Student: You claim that a hydrogen-terminated Si(111) surface with miscut angle α carries m tan α/(h b) step hydrogens per unit area. What exactly is assumed before the counting starts?

Lecturer: Four premises.

(1) The crystal is an ideal diamond lattice with cubic edge a. Its atoms sit at their bulk positions, and the outward normal of the terraces is [1,1,1].
(2) The steps are one bilayer high, run straight along [1,−1,0] without kinks, and all descend in the same direction.
(3) A step edge cuts one sideways bond per repeat length of the edge.
(4) After the wet treatment every broken silicon bond carries one hydrogen atom.

A step hydrogen is a hydrogen bound to an edge atom of a step. The area in the density is measured in the (111) terrace plane: it is the projection of the stepped surface onto that plane. The number m counts hydrogens per edge atom.

Student: Then h and b have to follow from the lattice. I won't accept them as given.

Lecturer: Use three orthogonal unit vectors:

e = [1,−1,0]/√2, along the steps
g = [1,1,−2]/√6, in the terrace plane and across the steps
n = [1,1,1]/√3, the terrace normal

The translations of the diamond lattice are those of the face-centred cubic lattice, (a/2)[i,j,k] with integers i, j, k whose sum is even. Write the sum as 2u, so that k = 2u − i − j. The components of the translation are

along e: (i − j) a/(2√2)
along g: (i + j − 2k) a/(2√6) = (3i + 3j − 4u) a/(2√6)
along n: (i + j + k) a/(2√3) = u a/√3

The last line gives the bilayer height. Equivalent layers are separated by whole multiples of a/√3, and the smallest nonzero separation is u = 1:

h = a/√3.

For the repeat along the step, the translation must have no component along g or n. That requires u = 0 and j = −i. The component along e is then i a/√2, and the shortest nonzero length is

b = a/√2.

Student: Diamond has two atoms per lattice point. Couldn't the second atom put another edge atom inside the length b, or another step height inside h?

Lecturer: The two atoms of the basis form the two sublayers of a bilayer. Call the upper ones U and the lower ones L. A U atom has four bonds:

t₀ = (a/4)[1,1,1]
t₁ = (a/4)[1,−1,−1]
t₂ = (a/4)[−1,1,−1]
t₃ = (a/4)[−1,−1,1]

Projecting them on e, g and n gives

t₀: 0, 0, +√3a/4
t₁: +a/(2√2), +a/(2√6), −a/(4√3)
t₂: −a/(2√2), +a/(2√6), −a/(4√3)
t₃: 0, −a/√6, −a/(4√3)

So t₀ points straight up to an L atom of the next bilayer, while the other three lead sideways and slightly down to L atoms of the same bilayer. The two kinds of spacing along n add up to √3a/4 + a/(4√3) = a/√3, which is h again. A step one bilayer high therefore removes one U sublayer and one L sublayer together.

As for the edge, U atoms and L atoms lie in separate rows parallel to e, because no sideways bond has a zero component along g. Within one row all atoms are of the same kind and are related by lattice translations, so their spacing is b. An edge row thus holds one atom per length b.

Student: Now the number m. Why should one step direction give one hydrogen per edge atom and the other two?

Lecturer: Look at the order of the rows as you walk in the direction +g. From a U row you reach an L row after a/(2√6), and each U atom is tied to it by two bonds, t₁ and t₂. From that L row you reach the next U row after a/√6, and each L atom is tied to it by one bond, which is t₃ seen from its other end. Premise (3) puts the cut through this single bond.

Suppose first that the surface descends toward +g. The upper bilayer survives on the side of smaller g, so its last row is the L row. Each edge atom there has lost the one sideways bond that pointed toward +g. It keeps its two bonds to U atoms behind it and its bond −t₀ to the bilayer below. One broken bond means one hydrogen: a monohydride step, m = 1.

Now let the surface descend toward −g. The upper bilayer survives on the side of larger g, and its last row is a U row. Each edge atom has lost t₃. It has also lost t₀, because there is no bilayer above it. Two broken bonds on one atom mean two hydrogens: a dihydride step, m = 2.

Student: The upward hydrogen on that dihydride atom would be there on a flat terrace as well. Why count it as a step hydrogen?

Lecturer: Because of the definition: all hydrogens on an edge atom count. If you counted hydrogens on cut sideways bonds instead, the two steps just described would both give one per repeat, since it is the same bond that is cut. The factor 2 for the dihydride step belongs to the definition by edge atoms.

Student: And if the edge ran through the pair of bonds, t₁ and t₂, rather than through t₃?

Lecturer: Then premise (3) is dropped, and the count has to be repeated. For descent toward +g the last row would be a U row whose atoms have lost t₁, t₂ and t₀, which is three hydrogens per edge atom. For descent toward −g the last row would be an L row whose atoms have lost their two bonds to U atoms, which is two hydrogens. So a monohydride edge needs both descent toward +g and the cut through the single bond.

Student: What about the atoms at the foot of the step? They might carry hydrogens you have forgotten.

Lecturer: The lower bilayer continues past the foot, so its U atoms there keep all three sideways bonds. Where no L atom sits above such a U atom, its upward bond t₀ is broken and carries one hydrogen. That is the same coordination as on the rest of the terrace, so the atom is a terrace atom and adds nothing to m.

Student: Fine. Next you'll tell me the terraces all have width h/tan α. But the lattice doesn't permit any width I like.

Lecturer: It doesn't, and the derivation doesn't need equal widths. Take the translation that leads from an edge atom to an equivalent atom on the next lower edge. It has u = −1, so its component along g is

(3i + 3j + 4) a/(2√6).

Within one layer, u = 0, the rows of equivalent atoms are spaced by r = 3a/(2√6). In units of r, the edge-to-edge distance is i + j + 4/3. For descent toward +g the permitted widths are therefore (k + 1/3) r with a whole number k, where k now labels the width.

Choose a region that starts at one edge and ends at the equivalent edge N steps lower. Let the individual widths be w₁, w₂, …, w_N. Their sum is the run X in the terrace plane:

X = w₁ + w₂ + … + w_N.

The total descent is N h. The mean surface passes through equivalent points at the two ends, and its angle to the terrace plane is α, so

tan α = N h/X.

Hence the number of steps per unit length across the steps is

N/X = tan α/h.

The individual widths have dropped out. Their mean is X/N = h/tan α.

Student: You put the whole slope across the steps. What if the miscut also has a component along them?

Lecturer: Premise (2) rules it out. Along a straight step parallel to e the height is constant, so the mean surface has no slope along e. The full miscut lies in the plane of g and n.

Student: Then finish the count.

Lecturer: Let the region have length Y along e, with Y a whole multiple of b. Each step contributes Y/b edge atoms, and each edge atom carries m hydrogens. The region contains

N × (Y/b) × m

step hydrogens on the terrace-plane area X Y. Divide, and insert N/X:

σ = m N/(X b) = m tan α/(h b).

With h b = a²/√6 this becomes

σ = √6 m tan α/a².

Student: I could have used sin α. The distance between steps measured along the mean surface is h/sin α, isn't it?

Lecturer: It is, and that distance goes with a different area. A piece of the mean surface with area S projects onto the terrace plane as S cos α. The same hydrogens per unit area of the mean surface therefore have the density

σ cos α = m sin α/(h b).

The tangent belongs to the terrace-plane area, and the sine belongs to the area of the inclined mean surface.

The two densities almost coincide at small miscut and separate as α grows, with the terrace-plane density the larger. Both are plotted against α for monohydride steps, m = 1, and are multiplied by a² so that no value of the cubic edge is needed.

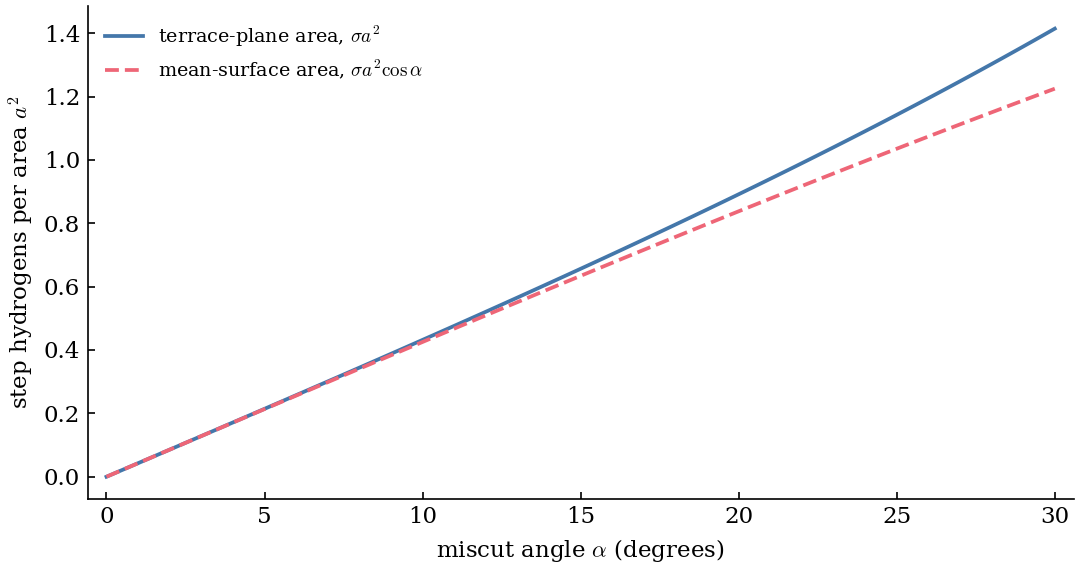

Student: I want a check that doesn't use your staircase. Take a definite crystal plane and count from its lattice cell.

Lecturer: Take the (221) plane. Two lattice translations in it are

v₁ = (a/2)[1,−1,0]
v₂ = (a/2)[1,1,−4]

Both are perpendicular to [2,2,1], since 2 − 2 = 0 and 2 + 2 − 4 = 0. The first is one repeat along the edge. The second has component sum −2, so it descends by one bilayer, from one edge to the next. The cell spanned by v₁ and v₂ therefore contains one edge atom.

The vector area of the cell is

v₁ × v₂ = (a²/4)[4,4,2] = (a²/2)[2,2,1].

Its projection on n is the cell's area in the terrace plane:

(a²/2)(2 + 2 + 1)/√3 = 5a²/(2√3).

For m = 1 the direct count is the inverse of this area, 2√3/(5a²).

Now the formula. The angle between [2,2,1] and [1,1,1] has

cos α = 5/(3√3)
tan²α = 27/25 − 1 = 2/25
tan α = √2/5

and so

σ = √6 × (√2/5)/a² = √12/(5a²) = 2√3/(5a²).

The two counts agree.

Student: A density per area is hard to judge by itself. How does it compare with the hydrogens on the flat terrace?

Lecturer: On an unstepped (111) plane each U atom carries one hydrogen. The U atoms are spaced by b along a row, and the rows are spaced by r, so the site density is

σ_T = 1/(r b) = 4/(√3 a²).

The ratio is

σ/σ_T = m r tan α/h = 3m tan α/(2√2).

The cubic edge a has cancelled. This ratio depends on the geometry of the diamond lattice, on the miscut and on the type of edge.

Student: Then put in numbers for a miscut of 0.1 degree with monohydride steps.

Lecturer: The descent is toward +g, the cut runs through the single bond, and m = 1. For the cubic edge I use an assumed value, a = 0.54 nm, so the lengths and densities below are those of a model Si(111) crystal. They follow in order:

bilayer height: h = a/√3 = 0.312 nm
repeat along the step: b = a/√2 = 0.382 nm
slope: tan α = 0.00175
mean terrace width: h/tan α = 179 nm
step hydrogen density: σ = tan α/(h b) = 1.47 × 10¹² per cm²
terrace site density: σ_T = 4/(√3 a²) = 7.92 × 10¹⁴ per cm²
ratio: σ/σ_T = 0.00185

Student: Is that mean width one of your permitted widths?

Lecturer: In units of the row spacing r it is 540.19, which lies between k + 1/3 and k + 4/3 for k = 539. A mixture of these two widths, with a fraction 0.86 of the terraces having the larger one, has the required mean. The model surface with monohydride steps then carries 1.47 × 10¹² step hydrogens per cm² of terrace plane, or one for every 540 sites of an unstepped plane.